Dear colleague,

Let one nickel atom enter an electroless deposit from an acid hypophosphite bath, together with $r$ phosphorus atoms, while $h$ molecules of hydrogen gas form. The hypophosphite consumed, $x$, and the protons released, $a$, both counted per nickel atom, are
\begin{equation}
x = 1+\frac{3r}{2}+h, \qquad a = 2-r .
\label{eq:result}
\end{equation}
Hydrogen evolution therefore costs hypophosphite but leaves the acid balance unchanged. I derive this twice, first by counting electrons and then without mentioning them, and apply it to nickel with 3 at.\% phosphorus.

\section*{What is counted}

Nickel arrives as $\mathrm{Ni^{2+}}$ and hypophosphite as $\mathrm{H_2PO_2^-}$. Phosphorus leaves the solution as neutral P in the deposit or stays in it as phosphite, counted as $\mathrm{H_2PO_3^-}$. Per nickel atom, let $y$ be the phosphite formed and $w$ the water consumed; a negative $w$ would mean water formed. The overall reaction is then
\begin{equation}
\mathrm{Ni^{2+}}+x\,\mathrm{H_2PO_2^-}+w\,\mathrm{H_2O}
\rightarrow \mathrm{Ni}+r\,\mathrm{P}+y\,\mathrm{H_2PO_3^-}+h\,\mathrm{H_2}+a\,\mathrm{H^+}.
\label{eq:overall}
\end{equation}
The symbol $\mathrm{H^+}$ stands for a hydrated proton, and $a$ is counted before any buffer, ligand or added base takes protons up. A ligand that releases its nickel and returns to the solution otherwise unchanged appears on both sides and cancels.

\section*{First derivation: electrons}

Hypophosphite is the reducing agent. Its oxidation to phosphite is
\begin{equation}
\mathrm{H_2PO_2^-}+\mathrm{H_2O}\rightarrow
\mathrm{H_2PO_3^-}+2\,\mathrm{H^+}+2\,e^- .
\label{eq:ox}
\end{equation}
Three reductions take up the electrons:
\begin{equation}
\begin{aligned}
\mathrm{Ni^{2+}}+2\,e^- &\rightarrow \mathrm{Ni},\\
\mathrm{H_2PO_2^-}+2\,\mathrm{H^+}+e^- &\rightarrow \mathrm{P}+2\,\mathrm{H_2O},\\
2\,\mathrm{H^+}+2\,e^- &\rightarrow \mathrm{H_2}.
\end{aligned}
\label{eq:red}
\end{equation}
Each line balances in atoms and in charge. Per nickel atom, the oxidation runs $y$ times and the reductions run $1$, $r$ and $h$ times. With no external current, the electrons released equal the electrons taken up:
\begin{equation}
2y=2+r+2h, \qquad\text{so}\qquad y=1+\frac{r}{2}+h .
\label{eq:y}
\end{equation}

Hypophosphite is used in two places, $y$ times as reducing agent and $r$ times as the source of the deposited phosphorus. Hence
\begin{equation}
x=y+r=1+\frac{3r}{2}+h .
\end{equation}

Protons are released by the oxidation, two at a time. They are consumed by phosphorus deposition and by hydrogen evolution, also two at a time. The net release is
\begin{equation}
a=2y-2r-2h=(2+r+2h)-2r-2h=2-r .
\end{equation}

The cancellation can be followed event by event. An extra hydrogen molecule needs two electrons, hence one more oxidation. That oxidation releases two protons, and the hydrogen molecule consumes two. The sum of the two half-reactions is
\begin{equation}
\mathrm{H_2PO_2^-}+\mathrm{H_2O}\rightarrow\mathrm{H_2PO_3^-}+\mathrm{H_2},
\label{eq:parasitic}
\end{equation}
which contains no proton. An extra phosphorus atom needs one electron, hence half an oxidation, which releases one proton; its own reduction consumes two. The balance is one proton fewer per phosphorus atom, and the hypophosphite cost is $1+\tfrac12=\tfrac32$.

\section*{Second derivation: conserved weights}

Now forget the half-reactions. For each species write down the numbers $N_{\mathrm P}$, $N_{\mathrm O}$ and $N_{\mathrm H}$ of its atoms and its charge $q$ in elementary charges. Reaction \eqref{eq:overall} conserves the total of each, so it also conserves the total of any combination
\begin{equation}
W=\alpha N_{\mathrm P}+\beta N_{\mathrm O}+\gamma N_{\mathrm H}+\delta q
\end{equation}
with constant coefficients. The nickel count is already balanced, one atom on each side. The method is to choose the coefficients so that $W$ vanishes on every species whose amount we do not want to know.

\emph{Acid.} To find $a$, let $W$ vanish on $\mathrm{H_2}$, $\mathrm{H_2O}$ and $\mathrm{H_2PO_2^-}$:
\begin{equation}
2\gamma=0,\qquad \beta+2\gamma=0,\qquad \alpha+2\beta+2\gamma-\delta=0 .
\end{equation}
These give $\beta=\gamma=0$ and $\alpha=\delta$. With $\delta=1$ the weight is
\begin{equation}
W_1=N_{\mathrm P}+q .
\end{equation}
It vanishes on $\mathrm{H_2PO_3^-}$ as well, since that ion also has one phosphorus atom and charge $-1$.

\emph{Hypophosphite.} To find $x$, let $W$ vanish on $\mathrm{H^+}$, $\mathrm{H_2O}$ and $\mathrm{H_2PO_3^-}$:
\begin{equation}
\gamma+\delta=0,\qquad \beta+2\gamma=0,\qquad \alpha+3\beta+2\gamma-\delta=0 .
\end{equation}
With $\gamma=1$ these give $\delta=-1$, $\beta=-2$ and $\alpha=3$, so that
\begin{equation}
W_2=3N_{\mathrm P}-2N_{\mathrm O}+N_{\mathrm H}-q .
\end{equation}
The weights of all species are:

\begin{center}
\begin{tabular}{lrrrrrr}
species & $N_{\mathrm P}$ & $N_{\mathrm O}$ & $N_{\mathrm H}$ & $q$ & $W_1$ & $W_2$\\
\hline
$\mathrm{Ni^{2+}}$ & 0 & 0 & 0 & 2 & 2 & $-2$\\
$\mathrm{H_2PO_2^-}$ & 1 & 2 & 2 & $-1$ & 0 & 2\\
$\mathrm{H_2O}$ & 0 & 1 & 2 & 0 & 0 & 0\\
$\mathrm{Ni}$ & 0 & 0 & 0 & 0 & 0 & 0\\
$\mathrm{P}$ & 1 & 0 & 0 & 0 & 1 & 3\\
$\mathrm{H_2PO_3^-}$ & 1 & 3 & 2 & $-1$ & 0 & 0\\
$\mathrm{H_2}$ & 0 & 0 & 2 & 0 & 0 & 2\\
$\mathrm{H^+}$ & 0 & 0 & 1 & 1 & 1 & 0
\end{tabular}
\end{center}

Equating the totals of $W_1$ and of $W_2$ before and after reaction gives
\begin{equation}
2=r+a, \qquad -2+2x=3r+2h ,
\label{eq:weights}
\end{equation}
which is \eqref{eq:result} again. The absence of $h$ from the acid balance is now visible in the table: $W_1$ is zero for $\mathrm{H_2}$ and for hypophosphite, water and phosphite, the other species whose amounts depend on $h$.

The remaining coefficients follow from the phosphorus count, $y=x-r$, and the oxygen count, $w=3y-2x=x-3r$:
\begin{equation}
y=1+\frac r2+h,\qquad w=1-\frac{3r}{2}+h .
\end{equation}
As a check on the whole reaction, each side then holds $4+4h$ hydrogen atoms and the charge $1-\tfrac{3r}{2}-h$.

\section*{Your low-phosphorus deposit}

An atomic fraction $c$ of phosphorus in a deposit of nickel and phosphorus corresponds to
\begin{equation}
r=\frac{c}{1-c}.
\end{equation}
For $c=3\,\%$ this is $r=0.0309$. The two balances become
\begin{equation}
x=1.046+h,\qquad a=1.969.
\end{equation}

Here is an exercise with invented readings. A batch of parts gains 10 g, and 4000 cm$^3$ of dry hydrogen is collected at 298 K and 100 kPa. Assume that all the hydrogen is collected and obeys the ideal gas law. With atomic masses of 58.69 amu for nickel and 30.97 amu for phosphorus, and the corresponding molar masses $M_{\mathrm{Ni}}$ and $M_{\mathrm P}$, the mass gain $m$ gives the amount of nickel
\begin{equation}
n_{\mathrm{Ni}}=\frac{m}{M_{\mathrm{Ni}}+rM_{\mathrm P}}=0.168\ \mathrm{mol}.
\end{equation}
The gas volume $V$ at pressure $p$ and temperature $T$ gives
\begin{equation}
h=\frac{pV}{RT\,n_{\mathrm{Ni}}}=0.963.
\end{equation}
Thus $x=2.01$. The batch consumes 0.337 mol of hypophosphite and releases 0.330 mol of protons. Of the hypophosphite, the fraction $h/x=0.479$ is spent on hydrogen gas. This exceeds the share $3r/(2x)=0.0231$ that goes with phosphorus incorporation.

The balances can also be read backwards. Suppose you measure the consumed hypophosphite $n_x$ and the released acid $n_a$, and know $r$ from the composition. Then
\begin{equation}
n_{\mathrm{Ni}}=\frac{n_a}{2-r},\qquad
h=(2-r)\frac{n_x}{n_a}-1-\frac{3r}{2}.
\label{eq:inverse}
\end{equation}
The acid gives the nickel without any gas measurement, and the hypophosphite then gives the hydrogen. Setting $a=2$ instead would give $n_a/2=(1-r/2)\,n_{\mathrm{Ni}}$, an underestimate of the nickel by 1.55 \%.

\section*{The phosphite convention}

The independence from $h$ rests on counting phosphite as $\mathrm{H_2PO_3^-}$. Let a fraction $f$ of the phosphite formed be counted as $\mathrm{HPO_3^{2-}}$ instead. Each such ion has released one further proton, so
\begin{equation}
a_f=2-r+f\left(1+\frac r2+h\right),
\label{eq:af}
\end{equation}
while $x$ is unchanged, because this proton transfer uses no hypophosphite. Now each hydrogen molecule adds $f$ protons, through the phosphite formed with it. For an assumed $f=0.1$ and the $h$ of the exercise, $a_f=2.17$. Equation \eqref{eq:inverse} must then be replaced by one built on \eqref{eq:af}.

As more hydrogen evolves, the hypophosphite consumed, $x$, rises by one per hydrogen molecule, whereas the protons released stay constant if all phosphite is counted as $\mathrm{H_2PO_3^-}$ ($a$) and rise only slowly if the fraction $f$ is counted as $\mathrm{HPO_3^{2-}}$ ($a_f$). The figure plots all three per nickel atom against $h$, for a deposit with 3 at.\% phosphorus and $f=0.1$.

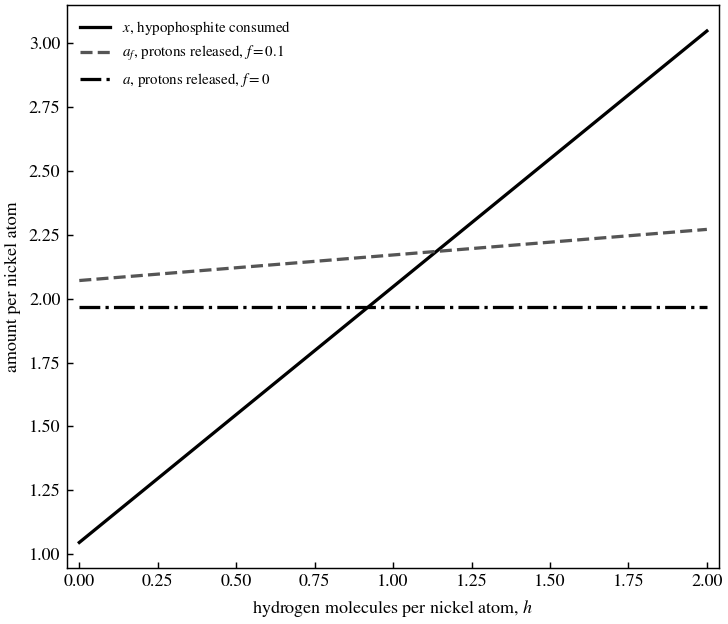

\section*{What each route assumes}

Both routes assume the species list of \eqref{eq:overall}: hypophosphite is the sole source of phosphorus, and phosphite is its sole dissolved product. Neither assumes a mechanism, a rate law or a value of $h$.

For this species list, \eqref{eq:ox} and \eqref{eq:red} suffice to account for the electron transfers. A further oxidant, such as dissolved oxygen, would need its own term in \eqref{eq:y}. The half-reactions serve as a ledger; they need not be elementary steps, since their sum alone enters the result.

The weight route assumes conservation of atoms and charge, and a deposit and substrate whose net charge does not change. It needs neither oxidation numbers nor a division into half-reactions. A further oxidant would enter here as additional species with weights of their own.

The condition of zero external current is shared, in two guises: equal electron release and uptake in the first route, unchanged charge of the part in the second. If a circuit supplies $j$ electrons to the part per nickel atom, the first route has $2y+j=2+r+2h$. The second adds an electron, with $W_1=-1$ and $W_2=1$, to the left side of each balance in \eqref{eq:weights}. Both give
\begin{equation}
x=1+\frac{3r}{2}+h-\frac j2,\qquad a=2-r-j ,
\end{equation}
which returns to \eqref{eq:result} at $j=0$.

Hydrogen kept in the deposit can be included as well. A neutral hydrogen atom has $W_1=0$ and $W_2=1$, half the weights of $\mathrm{H_2}$. If $s$ such atoms stay in the deposit per nickel atom, $h$ is replaced by $h+s/2$ in $x$, and the acid released remains $2-r$.